# An energy gap sets a length

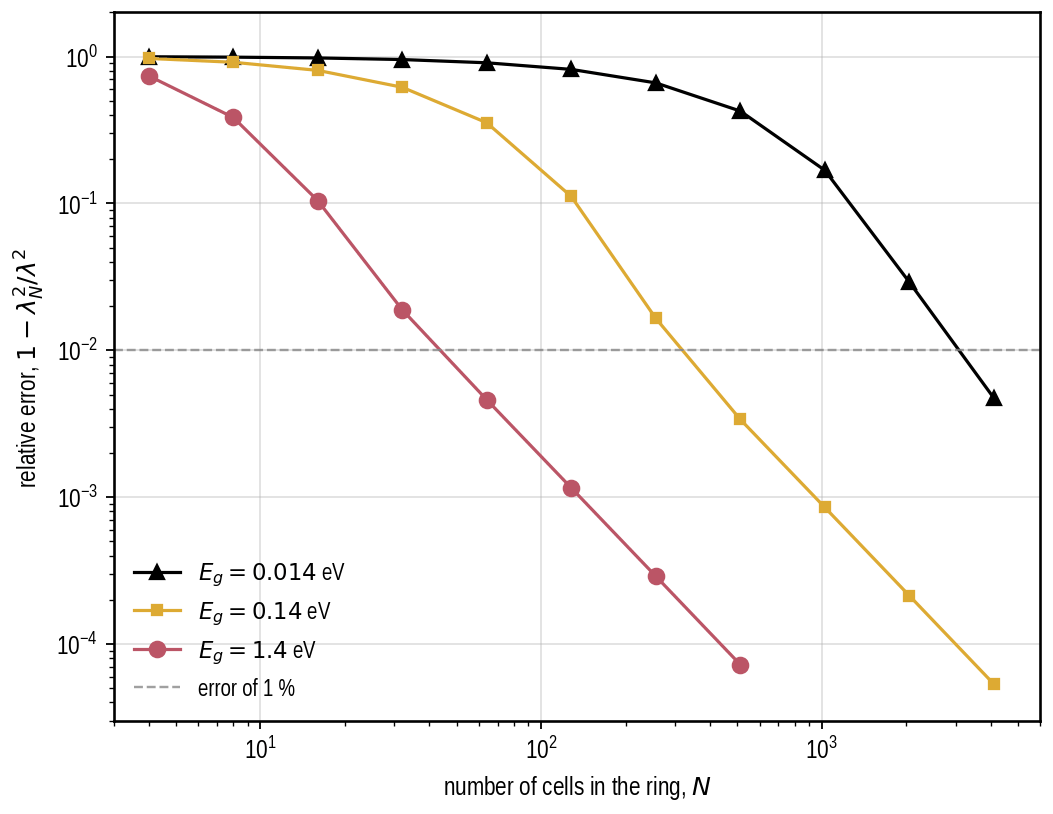

An energy gap is measured in electronvolts, for instance from the onset of light absorption. A length along a chain is measured by counting cells. The figure connects the two.

The model is a chain of independent electrons with two orbitals per cell, both placed at the same point, and a full lower band. The hoppings alternate between $v$ inside a cell and $w$ between cells. Their average is 2.5 eV, and the gap is $E_g=2(v-w)$. The squared localization length $\lambda^2$ is the variance of the total electron position per electron in an infinite chain; $\lambda_N^2$ is its estimate from a ring of $N$ cells.

Follow the dashed line to its crossings with the yellow and the black curve, and read $N$ at each. The ratio of the two readings is close to the inverse ratio of the gaps. For small gaps, then, the product $NE_g$ at fixed error is nearly constant.

The reason lies in the wave number $k$, the phase advance per cell. When the gap is small, the occupied state changes its form rapidly near $k=\pi$, within a window of width

$$\Delta k\approx\frac{v-w}{w}\approx\frac{E_g}{5\ \text{eV}}.$$

A ring allows only wave numbers spaced by $2\pi/N$. To detect the rapid change, this spacing must be no wider than the window:

$$N\gtrsim\frac{2\pi\times5\ \text{eV}}{E_g}\approx\frac{31\ \text{eV}}{E_g}.$$

For the black curve this gives about 2200 cells. Find that place on the axis: the error, close to one for short rings, has dropped to a few per cent.

The salmon curve crosses the dashed line at a product $NE_g$ of about 60 eV, clearly above that of the other two. Its gap is no longer small compared with the hoppings, so the simple proportionality is only rough there.

The length found in this way is not $\lambda$. For small gaps, with lengths counted in cells,

$$\lambda^2\approx\frac{w}{8E_g},$$

which for the black curve gives $\lambda\approx4.7$ cells. A ring hundreds of times longer than $\lambda$ is needed to obtain $\lambda^2$ within 1 %. The two lengths even grow differently: the required ring as $1/E_g$, but $\lambda$ only as $1/\sqrt{E_g}$. This is because $\lambda^2$ averages the squared rate of change of the state over all $k$. In the window that square grows as $1/E_g^2$, while the width of the window shrinks as $E_g$; their product grows as $1/E_g$.

**Exercise.** Use your reading on the black curve to estimate the ring needed for 1 % error at $E_g=0.05$ eV. Between which two of the drawn curves must the new one cross the dashed line?